Optical refrigeration needs an emitter whose average emitted photon carries more energy than the laser photon it absorbed. Lattice vibrations supply the difference. The Huang-Rhys factor $S$, the mean number of phonons released as the lattice relaxes after a transition, therefore becomes a selection criterion for the material.

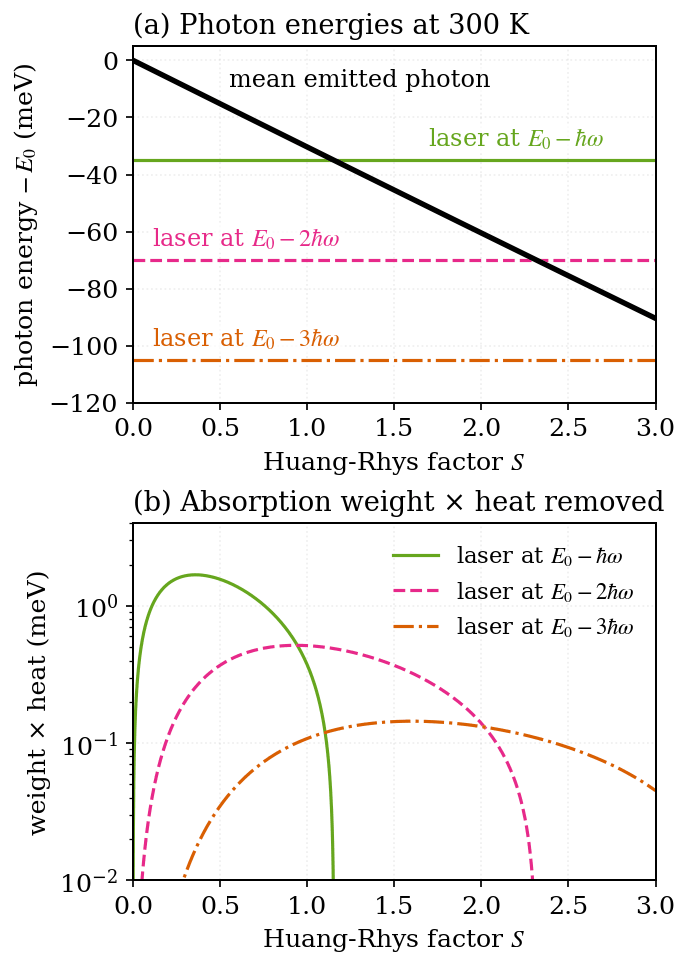

The curves are for a model defect with one harmonic mode, $\hbar\omega=35$ meV, a zero-phonon energy $E_0=1.35$ eV and every excitation re-emitted as light. If $S$ is free, choose it at the summit of the green curve in (b), well to the left of the green–black crossing in (a). Weaker coupling starves the absorption; stronger coupling lowers the emitted energy.

Suppose the available host has $S=1.5$. The one-phonon laser now heats. In (a), the black line lies about 25 meV above the magenta laser line and 60 meV above the orange one, yet (b) favours magenta, because hot-band absorption is about six times stronger there.

Quantum yield can overturn that choice. Break-even requires a yield of at least the laser energy divided by the mean emitted energy: $1280/1305\approx98.1\%$ for magenta, but $1245/1305\approx95.4\%$ for orange. With a 97% emitter, take the orange setting and accept the weaker absorption.